# Voltage-doping transformation for a short-channel nMOSFET

## 1. Conventions and premises

- Uniform p-type body with acceptor density $N$; $q>0$ is the elementary charge.
- $x$ is the depth below the oxide–silicon interface. $y$ runs along the channel from the source ($y=0$) to the drain ($y=L$). The device is uniform in the third direction.
- $\psi(x,y)$ is the electrostatic potential relative to the neutral body. Source and body are at the same applied voltage, and the drain is at $V_{ds}\ge 0$.
- $\varepsilon_{si}$ and $\varepsilon_{ox}$ are absolute permittivities; $t_{ox}$ is the oxide thickness.

The premises are:

1. **Depletion.** The charge density below the interface is $-qN$ down to the depletion edge. Mobile charge is left out, up to and including threshold.
2. **End potentials.** At the surface, $\psi(0,0)=V_{bi}$ and $\psi(0,L)=V_{bi}+V_{ds}$.
3. **Lateral parabola.** At the surface, $\psi(0,y)$ is a parabola in $y$ whose minimum $\psi_c$ lies at $y_m$, between source and drain. The barrier $a=V_{bi}-\psi_c$ is positive.
4. **Frozen curvature.** On the vertical line $y=y_m$, the lateral curvature $\partial^2\psi/\partial y^2$ keeps its surface value down to the depletion edge.
5. **Depletion edge.** On that line, $\psi$ and $\partial\psi/\partial x$ vanish at a finite depth $W^*$.
6. **Oxide.** At $y=y_m$ the oxide field is vertical and uniform. Fixed oxide and interface charge is contained in the flat-band voltage $V_{FB}$.
7. **Threshold.** The gate voltage equals $V_t$ when the surface minimum reaches $\psi_c=2\phi_F$. Here $q\phi_F$ is the energy of midgap above the Fermi level in the neutral body.

Under premise 1, Poisson's equation reads

$$\frac{\partial^2\psi}{\partial x^2}+\frac{\partial^2\psi}{\partial y^2}=\frac{qN}{\varepsilon_{si}} .\tag{1}$$

## 2. Lateral curvature from the end potentials

Write the surface parabola with curvature $k$:

$$\psi(0,y)=\psi_c+\frac{k}{2}(y-y_m)^2 .\tag{2}$$

Both ends lie above the minimum, so $k>0$. The end potentials give

$$\frac{k}{2}\,y_m^2=a,\qquad \frac{k}{2}\,(L-y_m)^2=a+V_{ds}.\tag{3}$$

Since $0<y_m<L$, both $y_m$ and $L-y_m$ are positive. Take positive square roots:

$$\sqrt{k/2}\;y_m=\sqrt a,\qquad \sqrt{k/2}\,(L-y_m)=\sqrt{a+V_{ds}} .$$

Adding the two removes $y_m$:

$$\sqrt{k/2}\;L=\sqrt a+\sqrt{a+V_{ds}} .$$

Define the effective voltage

$$V^*=\left(\sqrt a+\sqrt{a+V_{ds}}\right)^2=2a+V_{ds}+2\sqrt{a(a+V_{ds})} .\tag{4}$$

Squaring the sum gives

$$\frac{\partial^2\psi}{\partial y^2}\bigg|_{x=0}=k=\frac{2V^*}{L^2}.\tag{5}$$

Dividing the first root by the sum locates the minimum:

$$y_m=L\,\frac{\sqrt a}{\sqrt a+\sqrt{a+V_{ds}}} .\tag{6}$$

At $V_{ds}=0$ this is $L/2$, and $V^*=4a$. For $V_{ds}>0$ the minimum lies nearer the source.

## 3. Reduction to one dimension

On the line $y=y_m$, premise 4 extends (5) to every depth in the depletion layer. Insert it into (1) and move it to the right:

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon_{si}}-\frac{2V^*}{L^2}=\frac{qN^*}{\varepsilon_{si}},$$

$$\boxed{\,N^*=N-\frac{2\varepsilon_{si}V^*}{qL^2}\,}\tag{7}$$

The line is vertical and fixed, so $d^2\psi/dx^2$ is the partial derivative in (1). No term from a displacement of $y_m$ with depth enters.

The two-dimensional problem on this line has become that of a long channel with doping $N^*$. Source and drain act through $V^*/L^2$ alone. At fixed $V^*$, $N^*\to N$ as $L\to\infty$.

The acceptor density itself is still $N$. Let $F_s=-d\psi/dx$ at $x=0$. Integrating the reduced equation over the depletion depth gives

$$\varepsilon_{si}F_s=qNW^*-\frac{2\varepsilon_{si}V^*}{L^2}W^* .$$

The last term is the part of the acceptor charge per area that is balanced by lateral field lines instead of by the gate.

## 4. Vertical solution

Let $N^*>0$. Two integrations from the depletion edge, with premise 5, yield

$$\psi(x,y_m)=\frac{qN^*}{2\varepsilon_{si}}(W^*-x)^2 .\tag{8}$$

At $x=0$ the potential is $\psi_c$, hence

$$W^*=\sqrt{\frac{2\varepsilon_{si}\psi_c}{qN^*}},\qquad F_s=\frac{qN^*W^*}{\varepsilon_{si}}=\sqrt{\frac{2qN^*\psi_c}{\varepsilon_{si}}} .\tag{9}$$

For $N^*\le 0$ no such solution with $\psi_c>0$ exists: (8) would give $\psi_c\le 0$.

## 5. Threshold voltage

Premise 1 leaves no inversion sheet at the interface, so the normal displacement is continuous: $\varepsilon_{ox}F_{ox}=\varepsilon_{si}F_s$. The gate voltage beyond flat band is the sum of the silicon and oxide drops:

$$V_G-V_{FB}=\psi_c+\frac{t_{ox}}{\varepsilon_{ox}}\,\varepsilon_{si}F_s .$$

Set $\psi_c=2\phi_F$ and use (9):

$$V_t=V_{FB}+2\phi_F+\frac{t_{ox}}{\varepsilon_{ox}}\sqrt{2q\varepsilon_{si}N^*\,2\phi_F} .\tag{10}$$

In $V^*$ the barrier is now $a=V_{bi}-2\phi_F$, a fixed number. Thus $N^*$ at threshold is known before $V_t$ is computed.

Replacing $N^*$ by $N$ gives the long-channel threshold. The actual body doping $N$ still sets $\phi_F$ and $V_{bi}$; the transformation replaces $N$ in Poisson's equation, not in these two quantities.

## 6. Linearised threshold shift

Let $\Delta V_t$ be the threshold (10) minus its long-channel value. Define the long-channel depletion depth and the removed fraction of doping:

$$W_d=\sqrt{\frac{2\varepsilon_{si}\,2\phi_F}{qN}},\qquad r=1-\frac{N^*}{N}=\frac{2\varepsilon_{si}V^*}{qNL^2}.\tag{11}$$

Since $\sqrt{2q\varepsilon_{si}N\,2\phi_F}=qNW_d$, equation (10) gives

$$\Delta V_t=-\frac{t_{ox}}{\varepsilon_{ox}}\,qNW_d\left(1-\sqrt{1-r}\right).\tag{12}$$

To first order in $r$, $1-\sqrt{1-r}=r/2$. Insert $r$:

$$\Delta V_t^{(1)}=-\frac{t_{ox}}{\varepsilon_{ox}}\,qNW_d\cdot\frac12\cdot\frac{2\varepsilon_{si}V^*}{qNL^2},$$

$$\boxed{\,\Delta V_t^{(1)}=-\frac{\varepsilon_{si}}{\varepsilon_{ox}}\,\frac{t_{ox}W_d}{L^2}\,V^*\,}\tag{13}$$

The factor $1/2$ has a direct origin. Lowering the doping by $\delta N$ at fixed depth would lower $NW$ by $W_d\,\delta N$. The depletion layer deepens at fixed $\psi_c$, because $W\propto N^{-1/2}$, and restores half of this. The $1/2$ then cancels the 2 in (7).

**Error of the linear form.** Divide (12) by (13) and multiply numerator and denominator by $1+\sqrt{1-r}$:

$$\frac{\Delta V_t}{\Delta V_t^{(1)}}=\frac{2\left(1-\sqrt{1-r}\right)}{r}=\frac{2}{1+\sqrt{1-r}} .\tag{14}$$

For $0<r<1$ this ratio lies between 1 and 2. Within the premises, the linear form gives too small a magnitude, by less than a factor of 2.

**Drain dependence.** Differentiating (4) at fixed $a$,

$$\frac{\partial V^*}{\partial V_{ds}}=1+\sqrt{\frac{a}{a+V_{ds}}} .\tag{15}$$

The slope is 2 at $V_{ds}=0$ and falls towards 1 as $V_{ds}$ grows. It is positive, so by (7) and (10) a larger drain voltage lowers $V_t$. This is drain-induced barrier lowering expressed as a loss of effective doping.

## 7. The limit $N^*=0$

Setting $N^*=0$ in (7) gives $V^*=qNL^2/(2\varepsilon_{si})$. Take the square root and multiply by $\sqrt{2\varepsilon_{si}/(qN)}$:

$$\sqrt{\frac{2\varepsilon_{si}a}{qN}}+\sqrt{\frac{2\varepsilon_{si}(a+V_{ds})}{qN}}=L .\tag{16}$$

Each term is the width over which a one-dimensional depletion layer of doping $N$ drops the stated voltage, ending at zero field. Condition (16) says that two such layers, dropping $a$ and $a+V_{ds}$ from the two ends, together span $L$ and meet at $y_m$.

The bulk punch-through condition follows in a plane where the same end potentials and a lateral parabola hold and the minimum is at body potential. There $\psi_c=0$ and $a=V_{bi}$, so (16) states that the two junction depletion widths add up to $L$.

For a given barrier $a$, solve (16) for the drain voltage. With $U=qNL^2/(2\varepsilon_{si})$, it requires $\sqrt{a+V_{ds}}=\sqrt U-\sqrt a$. Squaring gives

$$V_{ds}^{(0)}=U-2\sqrt{Ua},\qquad U\ge 4a .\tag{17}$$

The condition $U\ge4a$ ensures $V_{ds}^{(0)}\ge0$.

As $N^*\to0^+$ at the surface, (9) gives $W^*\to\infty$ and $F_s\to0$. The body term in (10) vanishes, and the ratio (14) tends to 2.

## 8. Numerical illustration

**Given.** Silicon nMOSFET at 300 K with $N=$ 2 × 10¹⁸ cm⁻³, $L=$ 45 nm and $V_{ds}=$ 1 V.

**Compiled values.** Relative permittivity of Si 11.7 (Ioffe Institute); band gap 1.12 eV (Wing 2021).

**Assumed model parameters.** $\phi_F=$ 0.49 V, $t_{ox}=$ 1.5 nm and relative oxide permittivity 3.9. The Fermi level in the source is assumed to lie at the conduction-band edge, half a gap above midgap. The band bending between body and source is then

$$V_{bi}=\phi_F+\frac{E_g}{2q},\qquad a=V_{bi}-2\phi_F=\frac{E_g}{2q}-\phi_F .$$

This gives $V_{bi}=$ 1.05 V and $a=$ 0.0700 V. The long-channel depletion depth is $W_d=$ 25.2 nm.

| Quantity | $V_{ds}=0$ | $V_{ds}=$ 1 V |
|---|---|---|
| $V^*$ (V), eq. (4) | 0.280 | 1.69 |
| $N^*$ (cm⁻³), eq. (7) | 1.82 × 10¹⁸ | 9.22 × 10¹⁷ |
| $W^*$ (nm), eq. (9) | 26.4 | 37.1 |
| $\Delta V_t^{(1)}$ (mV), eq. (13) | −15.7 | −94.4 |
| $\Delta V_t$ (mV), eq. (12) | −16.0 | −112 |

At the given drain voltage the removed fraction is $r=$ 0.539, and the ratio (14) is 1.19. The drain voltage alone moves the threshold by −96.4 mV according to (12).

**Distance to $N^*=0$ at the surface.** Here $U=$ 3.13 V. With the threshold barrier $a$, (17) gives $V_{ds}^{(0)}=$ 2.20 V, above the given drain voltage.

$V_{ds}$ runs from zero to just below $V_{ds}^{(0)}$ in the plot of the threshold shifts (12) and (13), with $N=$ 2 × 10¹⁸ cm⁻³, $L=$ 45 nm, $t_{ox}=$ 1.5 nm and $\phi_F=$ 0.49 V held fixed. The two forms nearly coincide at small drain voltage and separate as it grows. Close to $N^*=0$ the full shift is almost twice the linear one.

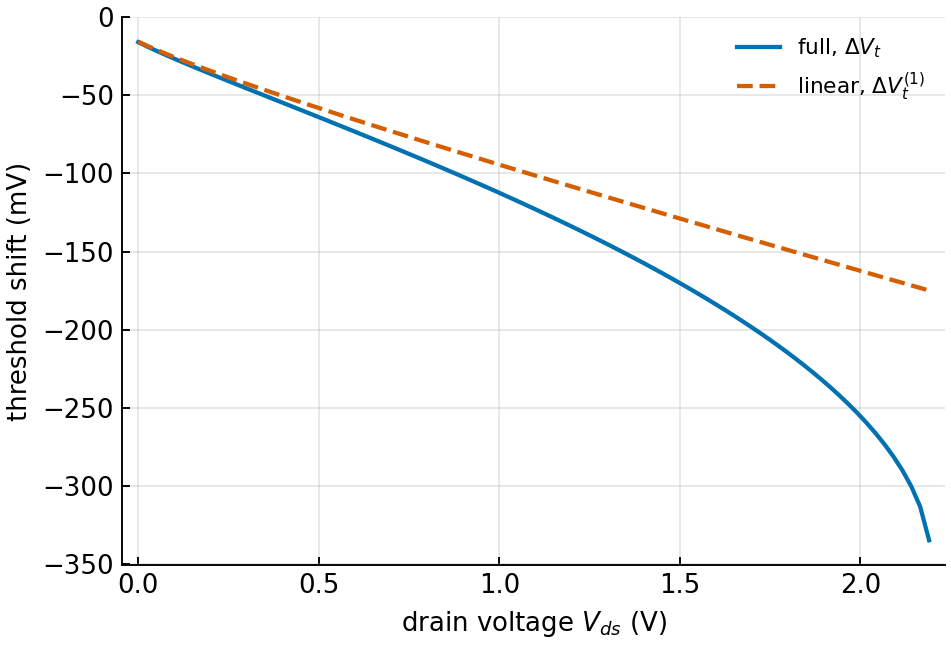

**Role of premise 4.** In a plane with the same end potentials, a lateral parabola and its minimum at body potential, the two depletion widths at the given $V_{ds}$ would sum to 62.5 nm. This exceeds $L$, so $N^*$ would be negative there. The illustration therefore assumes a source and drain too shallow to impose these end potentials at the depletion edge. The parabola is used at the surface, and premise 4 supplies the curvature below it.

Within this model, the threshold at $V_{ds}=$ 1 V lies 112 mV below its long-channel value; the linear formula gives 94.4 mV.